# Margin comments on the velocity of a straight step

**The result.** Kink pairs form at rate $J$ per unit step length and time, each kink runs at speed $u$, and opposite kinks annihilate when they meet. Removal of one row moves the step back by the row depth $a$. A long step then recedes at

$$v_\infty=a\sqrt{2Ju},$$

and a segment of length $L\ll\sqrt{u/J}$ recedes at $v=aJL$.

**Premises.** Nucleation is random and independent in place and time, with the same $J$ on every straight part of the step. A new pair has zero width, and its two kinks run apart. Kinks do not reverse, and $v$ is a long-time mean.

## On what dimensions can settle

Let $R=v/a$ be the number of rows removed per unit time. The premises about kinks contain $J$, $u$ and $L$, but not $a$, so $v$ is proportional to $a$ in every regime. Since $Ju$ has the dimension of an inverse squared time and $u/J$ that of a squared length,

$$R=\sqrt{Ju}\;\Phi\!\left(L\sqrt{J/u}\right).$$

If $R$ becomes independent of $L$ for a long step, then $R\propto\sqrt{Ju}$. If it becomes independent of $u$ for a short one, then $\Phi$ is linear and $R\propto JL$. The factor $\sqrt2$ needs the kink statistics.

## On "opposite kinks annihilate"

Let $\rho$ be the density of right-moving kinks and also that of left-moving ones. Opposite kinks approach at $2u$. If their positions are independent, pairs vanish at rate $2u\rho^2$ per unit length, and the balance $J=2u\rho^2$ gives $\rho=\sqrt{J/(2u)}$. Both kinds remove material, so $R=2\rho u=\sqrt{2Ju}$.

The independence can be proved. Close the step periodically with period $L$, and give each configuration of $n$ right-movers and $n$ left-movers the probability density $P_n=z^{2n}/Z$, whatever their positions. This density is stationary for three reasons:

- Motion at constant speed leaves a uniform density uniform.
- Newly formed pairs separate at $2u$. Their supply requires $2uP_{n+1}=JP_n$, hence $z^2=J/(2u)$.
- Nucleation removes probability from a configuration at rate $JLP_n$. Annihilation returns it at rate $2uLP_{n+1}$, which is the same.

At fixed $n$ the positions are therefore independent, and for $L\to\infty$ the speed derived next tends to the balance result.

## On the gap between "short" and "long"

Integration over the positions of identical kinks gives

$$Z=\sum_{n=0}^{\infty}\frac{(zL)^{2n}}{(n!)^2}=I_0(y),\qquad y=2zL=\frac{L}{\ell},\qquad \ell=\sqrt{\frac{u}{2J}},$$

where $I_0$ and $I_1$ are modified Bessel functions. Differentiation of $\ln Z$ gives $2\langle n\rangle=y\,I_1(y)/I_0(y)$. With $R=2\langle n\rangle u/L$, the periodic step obeys

$$v=a\sqrt{2Ju}\;f(y),\qquad f(y)=\frac{I_1(y)}{I_0(y)}.$$

For $y\to\infty$ the total kink density tends to $1/\ell$, so $\ell$ is the mean distance between neighbouring kinks on a long step. The expansions of $f$ give the two laws with their leading corrections:

$$v\simeq aJL\left(1-\frac{JL^2}{4u}\right)\quad(y\ll1),\qquad
v\simeq a\sqrt{2Ju}\left(1-\frac{\ell}{2L}\right)\quad(y\gg1).$$

The short-step correction can be counted directly. After a first nucleation, the length $L-2ut$ of the old row remains until $t=L/(2u)$. The expected number of further nuclei in that row is, to leading order,

$$J\int_0^{L/(2u)}(L-2ut)\,dt=\frac{JL^2}{4u}.$$

These nuclei help to finish a row already begun, so there are fewer rows than nucleations.

## On the ends of a segment

Now let the segment have two ends at which arriving kinks disappear. Each nucleation makes one left-mover, which either leaves at the left end or annihilates. Hence $R=JL-A$, with $A$ the rate of annihilations in the segment.

To leading order, take two nuclei at $x_1<x_2$. Their facing kinks meet if the nucleation times differ by less than $(x_2-x_1)/u$, a window of total width $2(x_2-x_1)/u$. The meeting point lies between the nuclei. Therefore

$$A\simeq J^2\int_0^L\!dx_2\int_0^{x_2}\!dx_1\,\frac{2(x_2-x_1)}{u}=\frac{J^2L^3}{3u},
\qquad v\simeq aJL\left(1-\frac{JL^2}{3u}\right).$$

The end rule changes the coefficient of the correction from $1/4$ to $1/3$ and leaves the leading law $aJL$ unchanged.

## On where the crossover lies

Equating the two leading laws gives $L_\times=\sqrt{2u/J}=2\ell$. The same equality can be read in each parameter, with the others held fixed:

| Parameter | Side of $aJL$ | Side of $a\sqrt{2Ju}$ | Crossover |
|---|---|---|---|
| $L$ | small $L$ | large $L$ | $\sqrt{2u/J}$ |
| $J$ | small $J$ | large $J$ | $2u/L^2$ |
| $u$ | large $u$ | small $u$ | $JL^2/2$ |
| $a$ | $v\propto a$ | $v\propto a$ | none |

The corrections for the periodic step apply on the corresponding sides. The relative correction vanishes as $L^2$ towards short steps and as $1/L$ towards long ones. For a permitted relative deficit $\varepsilon\ll1$, the leading corrections allow the short law up to $L=2\sqrt{\varepsilon u/J}$ and the long law from $L=\ell/(2\varepsilon)$.

## On the activation energy

Suppose $J$ and $u$ follow Arrhenius laws with energies $E_J$ and $E_u$ and constant prefactors. With $g=d\ln f/d\ln y$, the periodic step has the apparent activation energy

$$E=\frac{E_J+E_u}{2}+\frac g2\,(E_J-E_u),\qquad g=y\left(\frac1f-f\right)-1.$$

Since $g\to1$ for short steps and $g\to0$ for long ones, $E$ goes from $E_J$ to the mean of the two energies. The crossover length varies as $\exp[(E_J-E_u)/(2k_BT)]$, so heating shortens it if $E_J>E_u$.

## On numbers for a step on Si(111)

Consider a model monohydride step on Si(111) in 30 wt% KOH at 340 K. The assumed parameters are $a=$ 0.33 nm, $J=$ 0.01 nm⁻¹ s⁻¹ and $u=$ 400 nm/s. In the model, the composition of the solution acts through $J$ and $u$. All the following values belong to this model.

The mean kink distance is $\ell=$ 141 nm, the crossover length is $L_\times=$ 283 nm, and the long step recedes at 0.933 nm/s. For periodic steps of three lengths:

| $L$ (nm) | $L/\ell$ | $aJL$ (nm/s) | $v$ (nm/s) |
|---|---|---|---|
| 30 | 0.212 | 0.0990 | 0.0984 |
| 300 | 2.12 | 0.990 | 0.669 |
| 3000 | 21.2 | 9.90 | 0.911 |

At $L=$ 300 nm, the crossover in the other two parameters lies at $J=$ 0.00889 nm⁻¹ s⁻¹ with $u$ fixed, and at $u=$ 450 nm/s with $J$ fixed.

The speed of the periodic step follows $aJL$ at small $L$, bends away below both leading laws around their crossing at $L_\times$, and levels off towards $a\sqrt{2Ju}$. Plotted is $v$ against $L$ on logarithmic axes, together with the two laws, at fixed $a=$ 0.33 nm, $J=$ 0.01 nm⁻¹ s⁻¹ and $u=$ 400 nm/s.

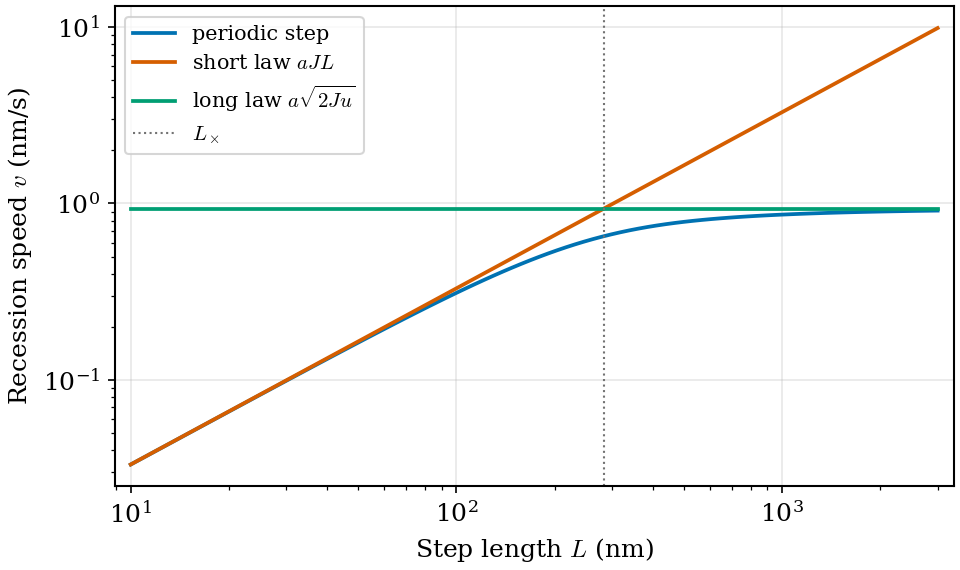

For a deficit of 5 %, the leading corrections place the end of the short law at 89.4 nm and the start of the long law at 1410 nm. A segment of 30 nm with absorbing ends has a leading deficit of 0.750 % relative to $aJL$.

With assumed energies $E_J=$ 0.8 eV and $E_u=$ 0.5 eV, the apparent energy is 0.716 eV for the periodic step of 300 nm, between 0.8 eV in the short limit and 0.650 eV in the long limit. Heating from 340 K to 360 K shortens $L_\times$ from 283 nm to 213 nm.